Dear colleague,

Two energies computed with pair-natural-orbital thresholds $10^{-X}$ and $10^{-X-1}$ fix the energy at zero threshold, provided that the truncation error is a known power of the threshold. I shall take you from the definition of the threshold to that power law, from the power law to the extrapolation factor, and from there to the interaction energy of a model methane dimer.

\subsection*{What the threshold removes}

My first premise is that the energy is a Hartree--Fock energy, which does not depend on the threshold, plus a sum of pair energies, one for each pair of occupied orbitals. The geometry, the occupied orbitals, the list of pairs and the underlying virtual space stay fixed while the threshold varies. The correlation of one pair is described by a function $u$ of the positions of its two electrons, and the pair energy $\varepsilon$ is linear in that function:
\begin{equation}\label{eq:pair}
u(1,2)=\sum_{ab}t_{ab}\,\varphi_a(1)\varphi_b(2),\qquad
\varepsilon=\sum_{ab}g_{ab}\,t_{ab}.
\end{equation}
Here the $\varphi_a$ are orthonormal virtual orbitals, the $t_{ab}$ are amplitudes, and the $g_{ab}$ are the two-electron integrals, spin factors included, that couple the occupied pair to the configuration $ab$. Second-order perturbation theory has this form, with $t_{ab}$ the first-order amplitudes.

By the singular value decomposition, the amplitude matrix can be written as $t_{ab}=\sum_k U_{ak}\tau_kV_{bk}$, with unitary $U$ and $V$ and with $\tau_k\ge0$. Define the orbitals $\chi_k=\sum_aU_{ak}\varphi_a$ and $\chi'_k=\sum_bV_{bk}\varphi_b$, each set being orthonormal. The double sum for $u$ then becomes a single one,
\begin{equation}\label{eq:schmidt}
u(1,2)=\sum_k\tau_k\,\chi_k(1)\chi'_k(2),\qquad n_k=\tau_k^2 .
\end{equation}
If you integrate $|u\rangle\langle u|$ over the second electron, orthonormality removes the cross terms and leaves the density matrix $\sum_k n_k|\chi_k\rangle\langle\chi_k|$. Integration over the first electron gives the same expression in the $\chi'_k$. These orbitals are therefore the natural orbitals of the pair, the pair natural orbitals (PNOs), and $n_k$ is their occupation number in the normalisation I shall use. I count $\chi_k$ and $\chi'_k$ together as one entry of the spectrum and number the entries by decreasing occupation.

Inserting the decomposition into the energy in Eq.~\eqref{eq:pair} assigns a share to each entry:
\begin{equation}\label{eq:shares}
\varepsilon=-\sum_k w_k,\qquad w_k=-\tau_k\sum_{ab}g_{ab}U_{ak}V_{bk}.
\end{equation}
Truncation at the dimensionless threshold $T$ shall mean that entries with $n_k\ge T$ are kept, with their amplitudes unchanged, and that the others are discarded. The truncation error of the pair is then
\begin{equation}\label{eq:tail}
\varepsilon(T)-\varepsilon(0)=\sum_{n_k<T}w_k .
\end{equation}
The limit of the total energy $E(T)$ for $T\to0$ is the complete-PNO-space energy $E_{\mathrm{CPS}}$. This limit restores the whole of the chosen virtual space and nothing beyond it, so $E_{\mathrm{CPS}}$ belongs to the chosen orbital basis and level of theory.

\subsection*{From the spectrum to a power of the threshold}

My second premise is that the occupations and the energy shares both fall as powers of the index,
\begin{equation}\label{eq:spectrum}
n_k=n_1k^{-p},\qquad w_k=w_1k^{-s},\qquad k=1,2,\dots,
\end{equation}
with $n_1>0$ and $w_1>0$. The conditions $p>1$ and $s>1$ make the norm of $u$ and the pair energy finite. The condition $n_k\ge T$ now reads $k\le\nu$, where
\begin{equation}\label{eq:nu}
\nu=(n_1/T)^{1/p}.
\end{equation}
The number of entries kept is the integer part $K=\lfloor\nu\rfloor$, and the error in Eq.~\eqref{eq:tail} is $w_1\sum_{k>K}k^{-s}$.

To evaluate this sum I compare it with an integral. Since $y^{-s}$ decreases, the term $k^{-s}$ is larger than the integral of $y^{-s}$ from $k$ to $k+1$ and smaller than the integral from $k-1$ to $k$. Apply the first inequality to every discarded term, and the second to all but the first of them:
\begin{equation}\label{eq:sandwich}
\int_{K+1}^{\infty}y^{-s}\,dy\;\le\;\sum_{k=K+1}^{\infty}k^{-s}\;\le\;(K+1)^{-s}+\int_{K+1}^{\infty}y^{-s}\,dy .
\end{equation}
Because $\nu<K+1\le\nu+1$, moving the lower limit from $K+1$ to $\nu$ adds an interval of length at most one, on which the integrand is at most $\nu^{-s}$. Also $(K+1)^{-s}<\nu^{-s}$. The sum therefore differs by at most $\nu^{-s}$, in either direction, from
\begin{equation}\label{eq:integral}
\int_\nu^\infty y^{-s}\,dy=\frac{\nu^{1-s}}{s-1}.
\end{equation}
Multiplying by $w_1$ and substituting Eq.~\eqref{eq:nu} gives
\begin{equation}\label{eq:pairlaw}
\varepsilon(T)-\varepsilon(0)=a\,T^{\alpha}+\rho(T),\qquad
\alpha=\frac{s-1}{p},\qquad a=\frac{w_1n_1^{-\alpha}}{s-1},
\end{equation}
with $|\rho|\le w_1\nu^{-s}$. The remainder $\rho$ is there because entries are admitted one at a time, so that the energy is a staircase in $T$. Its magnitude relative to the power term is at most $(s-1)/\nu$, which tends to zero with $T$.

My third premise is that all pairs share the exponents $p$ and $s$, while $n_1$ and $w_1$ may differ from pair to pair. Summing Eq.~\eqref{eq:pairlaw} over the pairs yields
\begin{equation}\label{eq:law}
E(T)=E_{\mathrm{CPS}}+A\,T^{\alpha}+R(T),
\end{equation}
where
\begin{equation}\label{eq:bound}
A=\sum_{\mathrm{pairs}}a,\qquad |R(T)|\le B(T)=\sum_{\mathrm{pairs}}w_1\nu^{-s}.
\end{equation}
Rescaling the occupations of a pair by a positive constant multiplies its $n_1$ by that constant. By Eq.~\eqref{eq:pairlaw} this rescales the contribution $a$ of that pair to $A$ and leaves $\alpha$ as it is.

Equation~\eqref{eq:spectrum} describes an unending spectrum. If the spectrum of a pair stops at $k=M$, as it does in a finite basis, the energies at thresholds with $\nu<M$ are the same as for the unending one. Equation~\eqref{eq:law} then describes them with the limit of the unending spectrum, which lies below that of the finite one by $w_1\sum_{k>M}k^{-s}$. By the same comparison with an integral, this offset is at most $w_1M^{1-s}/(s-1)$ for that pair. In what follows I keep the unending spectrum.

\subsection*{Two spectra and their exponents}

A Coulomb pair supplies definite values of $p$ and $s$. Take two electrons in a singlet state in a periodic box of volume $\Omega$, with a neutralising background, and use atomic units in this section. Let the kinetic energy be the unperturbed Hamiltonian, so that both electrons occupy the constant orbital and the unperturbed spatial function is $1/\Omega$. The perturbation is the periodic Coulomb interaction,
\begin{equation}\label{eq:coulomb}
v=\sum_{\boldsymbol\kappa\ne0}\frac{4\pi}{\Omega\kappa^2}\,
e^{i\boldsymbol\kappa\cdot(\mathbf r_1-\mathbf r_2)} .
\end{equation}
It excites the electrons into plane waves with opposite wave vectors $\boldsymbol\kappa$ and $-\boldsymbol\kappa$. The coupling is $g_\kappa=4\pi/(\Omega\kappa^2)$, and the excitation energy is twice $\kappa^2/2$. The first-order amplitude is minus the coupling divided by the excitation energy, so that
\begin{equation}\label{eq:box}
t_\kappa=-\frac{4\pi}{\Omega\kappa^4},\qquad
n_\kappa=t_\kappa^2=\frac{16\pi^2}{\Omega^2\kappa^8},\qquad
w_\kappa=-g_\kappa t_\kappa=\frac{16\pi^2}{\Omega^2\kappa^6}.
\end{equation}
Each plane wave of the first electron has one partner for the second. The pair function thus already has the form of Eq.~\eqref{eq:schmidt}, with the sign of $t_\kappa$ absorbed into one orbital, and the plane waves are its PNOs.

As part of this model I count wave vectors as a continuum, with $\Omega\kappa^2\,d\kappa/(2\pi^2)$ of them in a spherical shell. The index of the entry at $\kappa$ is the number of wave vectors inside that sphere, $k=\Omega\kappa^3/(6\pi^2)$. Hence $\kappa\propto k^{1/3}$, and Eq.~\eqref{eq:box} gives $p=8/3$ and $s=2$. Equation~\eqref{eq:pairlaw} then gives $\alpha=3/8$. You can confirm this by integrating the discarded shares directly, starting from the wave number $\kappa_T=[16\pi^2/(\Omega^2T)]^{1/8}$ at which $n_\kappa=T$:
\begin{equation}\label{eq:boxtail}
\int_{\kappa_T}^\infty w_\kappa\,\frac{\Omega\kappa^2}{2\pi^2}\,d\kappa
=\frac{8}{3\Omega\kappa_T^3}
=\frac{8}{3\Omega}\left(\frac{\Omega^2T}{16\pi^2}\right)^{3/8}.
\end{equation}

The $\kappa^{-4}$ decay behind this exponent is the Fourier image of the electron--electron cusp. Through first order the wave function is $1/\Omega$ times the factor $1+\sum t_\kappa\exp[i\boldsymbol\kappa\cdot(\mathbf r_1-\mathbf r_2)]$. With continuum counting and after the angular integration, the change of this factor between coincidence and a separation $r_{12}$ is
\begin{equation}\label{eq:cusp}
\frac{2}{\pi}\int_0^\infty\left(1-\frac{\sin\kappa r_{12}}{\kappa r_{12}}\right)\frac{d\kappa}{\kappa^2}
=\frac{2r_{12}}{\pi}\int_0^\infty\frac{y-\sin y}{y^3}\,dy=\frac{r_{12}}{2}.
\end{equation}
Two integrations by parts turn the last integral into half of the Dirichlet integral of $\sin y/y$, which makes it $\pi/4$. The slope $1/2$ is that of Kato's cusp condition for a singlet pair.

For a second spectrum, suppose that the energy share of each entry is proportional to its occupation. Then $s=p$ and $\alpha=1-1/p$, which equals $1/2$ for $p=2$. The exponent is thus a property of the spectrum, and you must supply it to a formula that uses two energies.

\subsection*{Eliminating the unknown coefficient}

I now take the pure power law, Eq.~\eqref{eq:law} with $R=0$ and a known $\alpha>0$; the remainder will return in the error analysis. Write $E_X=E(10^{-X})$, and introduce
\begin{equation}\label{eq:qD}
q=10^{-\alpha},\qquad D=A\,10^{-\alpha X}.
\end{equation}
The quantity $D$ is the truncation error at the looser threshold. Tightening the threshold by a factor of ten multiplies $T^\alpha$ by $q$, so your two calculations give
\begin{equation}\label{eq:two}
E_X=E_{\mathrm{CPS}}+D,\qquad E_{X+1}=E_{\mathrm{CPS}}+qD .
\end{equation}
These are two linear equations for the two unknowns $E_{\mathrm{CPS}}$ and $D$. Subtracting the first from the second removes $E_{\mathrm{CPS}}$:
\begin{equation}\label{eq:step}
E_{X+1}-E_X=-(1-q)\,D .
\end{equation}
Since $\alpha>0$, we have $0<q<1$ and may divide by $1-q$. Inserting the resulting $D$ into $E_{\mathrm{CPS}}=E_X-D$ gives the two-point formula,
\begin{equation}\label{eq:result}
\boxed{\;E_{\mathrm{CPS}}=E_X+F\,(E_{X+1}-E_X),\qquad F=\frac{1}{1-10^{-\alpha}}\;}
\end{equation}
It holds when the two thresholds differ by a factor of ten, everything else in the calculation is fixed, and one power law with the same $A$ and $\alpha$ describes both energies.

The factor depends on neither $A$ nor $X$. By Eq.~\eqref{eq:step}, each further decade changes the energy by $q$ times the change in the preceding decade. All the changes from $X$ onward therefore add up to the first one times $1+q+q^2+\dots$, and this geometric series is $F$. Since $F>1$, the limit lies beyond $E_{X+1}$, by $F-1$ times the step you have computed.

Solving for the exponent gives $10^{-\alpha}=(F-1)/F$, or
\begin{equation}\label{eq:inverse}
\alpha=\log_{10}\frac{F}{F-1}.
\end{equation}
Choosing a factor is thus the same as choosing an exponent. The choice $F=3/2$ states that each decade leaves one third of the error, and corresponds to $\alpha=\log_{10}3=0.477$. The exponent $\alpha=1/2$ gives $F=1.46$, and the Coulomb-pair exponent $\alpha=3/8$ gives $F=1.73$. A smaller exponent means slower convergence and requires a larger factor.

\subsection*{Interaction energies}

For molecules $P$ and $Q$ at fixed geometry I define the interaction energy at a common threshold as
\begin{equation}\label{eq:int}
E^{\mathrm{int}}(T)=E^{PQ}(T)-E^{P}(T)-E^{Q}(T),
\end{equation}
so that a negative value means binding. If the three energies obey Eq.~\eqref{eq:law} with the same $\alpha$, their difference obeys it too, with $A^{\mathrm{int}}=A^{PQ}-A^P-A^Q$. Being a difference, this coefficient can have either sign. A pair whose spectrum is the same in the dimer and in its monomer drops out, together with its remainder.

Equation~\eqref{eq:result} is linear in the energies. With a common $F$, you therefore get the same number whether you extrapolate the three energies and then subtract, or subtract first and extrapolate the interaction energy.

\subsection*{The error of the extrapolation}

Suppose that you use a factor $f\ge1$, while the true exponent calls for $F$, and let me restore the remainders $R_X$ and $R_{X+1}$ at the two thresholds. Your estimate is $\hat E(f)=(1-f)E_X+fE_{X+1}$. The two weights add up to one, so $E_{\mathrm{CPS}}$ passes through unchanged. The power terms contribute $D[1-f(1-q)]$, and $1-q=1/F$. Therefore
\begin{equation}\label{eq:error}
\hat E(f)-E_{\mathrm{CPS}}=D\left(1-\frac fF\right)+\bigl[(1-f)R_X+fR_{X+1}\bigr].
\end{equation}
I call the first term the exponent part and the bracket the staircase part. For $f<F$ the exponent part has the sign of the original truncation error, and for $f>F$ it has the opposite sign. The triangle inequality and Eq.~\eqref{eq:bound}, with $B_X=B(10^{-X})$, limit the staircase part:
\begin{equation}\label{eq:stair}
\bigl|(1-f)R_X+fR_{X+1}\bigr|\le(f-1)B_X+fB_{X+1}.
\end{equation}
In the same way, any further error of at most $\eta$ in each of the two energies contributes at most $(2f-1)\eta$ to the estimate.

A misjudged factor can still improve on the tighter calculation. For the pure power law with $D\ne0$, the error of $E_{X+1}$ is $qD=D(1-1/F)$. The estimate is closer to the limit if $|1-f/F|<1-1/F$. Multiplication by $F$ turns this into $|F-f|<F-1$, that is,
\begin{equation}\label{eq:window}
1<f<2F-1 .
\end{equation}
For $f=3/2$ the condition is $F>5/4$. By Eq.~\eqref{eq:inverse}, this choice improves on $E_{X+1}$ for every true exponent in the range $0<\alpha<\log_{10}5=0.699$.

A third threshold lets you test the exponent. For the pure power law successive steps are in the ratio $1/q$, so the quantity
\begin{equation}\label{eq:three}
\alpha_{\mathrm{eff}}=\log_{10}\frac{E_{X+1}-E_X}{E_{X+2}-E_{X+1}}
\end{equation}
equals $\alpha$. Any difference between the two shows that the three energies do not follow a pure power law with that exponent.

\subsection*{A model methane dimer}

I represent each methane molecule by four doubly occupied valence orbitals, one for each C--H bond, which gives 16 intermolecular pairs. I assume that the intramolecular pairs have the same spectra in the dimer as in the monomers, so that they cancel in Eq.~\eqref{eq:int}. To all intermolecular pairs I assign one spectrum of the form of Eq.~\eqref{eq:spectrum}, with the assumed exponents $p=8/3$ and $s=2$, an assumed leading occupation $n_1=0.00005$ and an assumed leading share $w_1=0.15$~kJ/mol. The Hartree--Fock interaction energy is an assumed repulsion $E_{\mathrm{HF}}=2$~kJ/mol. All the energies below belong to this model and are not data on real methane.

Dropping the superscript on the interaction energy, and writing $W=2.4$~kJ/mol for the sum of $w_1$ over the intermolecular pairs, we have
\begin{equation}\label{eq:model}
E(T)=E_{\mathrm{HF}}-W\sum_{k=1}^{K}\frac1{k^2},\qquad
E_{\mathrm{CPS}}=E_{\mathrm{HF}}-\frac{\pi^2}{6}\,W .
\end{equation}
The limit is $E_{\mathrm{CPS}}=-1.948$~kJ/mol, and against it we can judge the extrapolation. The finite sums give the following energies, in kJ/mol.

\begin{center}
\begin{tabular}{ccccc}
\hline
$X$ & $\nu$ & $K$ & $E_X$ & $E_X-E_{\mathrm{CPS}}$\\
\hline
6 & $4.34$ & $4$ & $-1.417$ & $0.531$\\
7 & $10.28$ & $10$ & $-1.719$ & $0.228$\\
8 & $24.38$ & $24$ & $-1.850$ & $0.098$\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:three} gives $\alpha_{\mathrm{eff}}=0.366$ from these three energies. The model has $\alpha=3/8=0.375$ by construction, so the difference comes from the staircase remainder.

In the plot below you can see the staircase $E(T)$ of this model follow the power law $E_{\mathrm{CPS}}+AT^{3/8}$ towards the limit. I have added the estimates $\hat E(f)$ formed from the energies at $10T$ and $T$, drawn against the tighter threshold $T$. With $f=3/2$ the estimate stays above $E_{\mathrm{CPS}}$, whereas with the matching factor $F=1.73$ it scatters about the limit, by an amount that shrinks as the threshold is tightened.

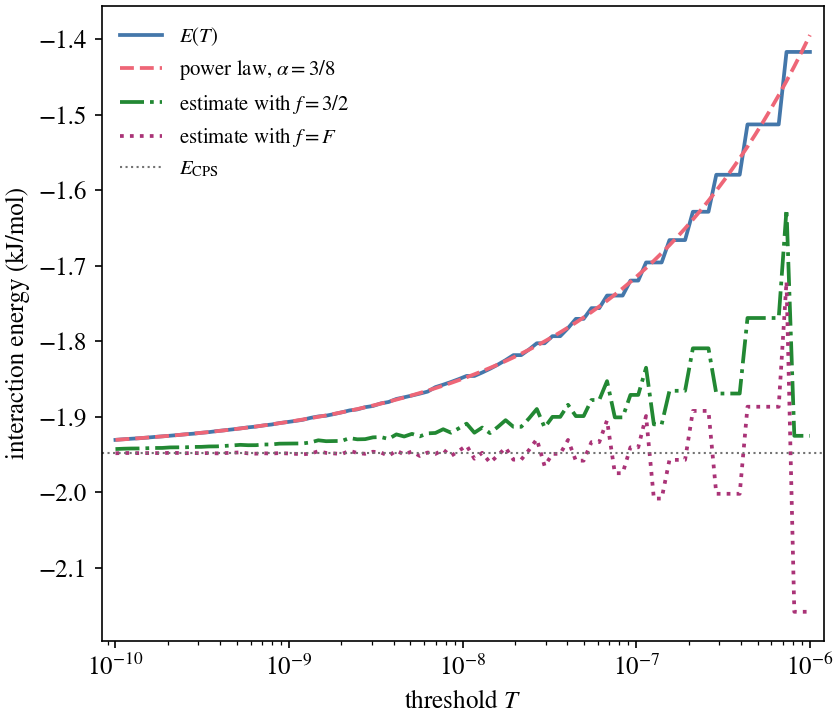

Now suppose that you have just the energies for $X=6$ and $X=7$, whose difference is $E_7-E_6=-0.303$~kJ/mol. The power term at the looser threshold is $D=W/\nu=0.553$~kJ/mol. The three factors derived above give the estimates below, with the error split according to Eq.~\eqref{eq:error} and all energies again in kJ/mol.

\begin{center}
\begin{tabular}{cccccc}
\hline
exponent used & $f$ & $\hat E(f)$ & error & exponent part & staircase part\\
\hline
$1/2$ & $1.46$ & $-1.859$ & $0.0884$ & $0.0854$ & $0.0030$\\
$\log_{10}3$ & $1.50$ & $-1.871$ & $0.0770$ & $0.0734$ & $0.0037$\\
$3/8$ & $1.73$ & $-1.940$ & $0.0076$ & $0$ & $0.0076$\\
\hline
\end{tabular}
\end{center}

All three factors lie inside the window of Eq.~\eqref{eq:window}, and all three estimates are closer to the limit than $E_7$. The two smaller factors leave the model dimer underbound, and in both cases the exponent part exceeds the staircase part. With the matching factor the exponent part vanishes. The error that remains depends on where the two thresholds fall between successive occupations, and it lies within the bound of $0.132$~kJ/mol that Eq.~\eqref{eq:stair} guarantees. As a fraction of the model's binding energy, the calculation at $T=10^{-7}$ misses 12\,\%, the extrapolation with $f=3/2$ misses 4.0\,\%, and the extrapolation with the matching factor $F=1.73$ misses 0.39\,\%.

With best regards